We have a semiconductor body between two identical gates, with negligible channel charge. Far enough from the source, its potential disturbance fades along the channel as $f(y)\,e^{-x/\lambda}$. What sets $\lambda$? Guess a value, start flat at the midplane, and integrate outwards. In each layer Laplace's equation gives $f''=-f/\lambda^2$, so faster decay along the channel means stronger bending across it.

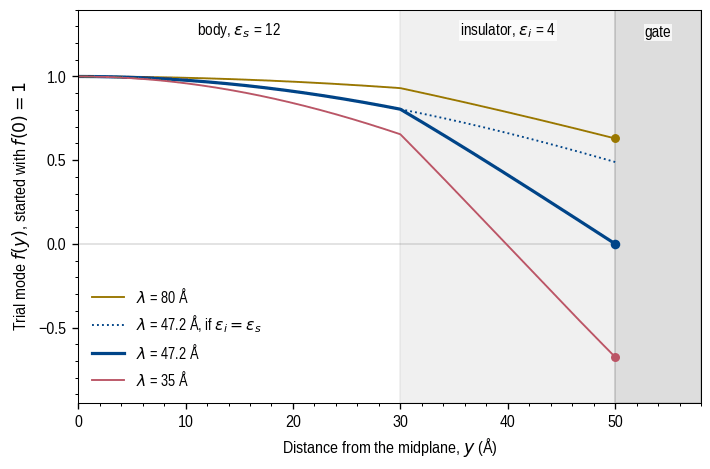

Start with the white region: the smaller the $\lambda$, the sooner the curve bends down.

Now the interface. Continuity of $\epsilon f'$ makes each solid curve three times steeper as it enters the insulator. The dotted curve leaves out that kink.

Finally, the gate, which holds the disturbance at zero. Look at the three dots: only one guess qualifies. It has no earlier zero, so it is the slowest-decaying mode.

What did the kink do? With equal permittivities, a quarter cosine must fill the whole 50 Å, so $\lambda=2(50)/\pi\approx32$ Å. The kink supplies part of the descent, so a gentler bend, and hence a longer $\lambda$, suffices.

Now follow the red curve to its zero and move the gate there. Its $\lambda$ becomes the right one. Compare the insulator left with the original 20 Å: you have removed about half of it, yet shortened $\lambda$ by only a quarter.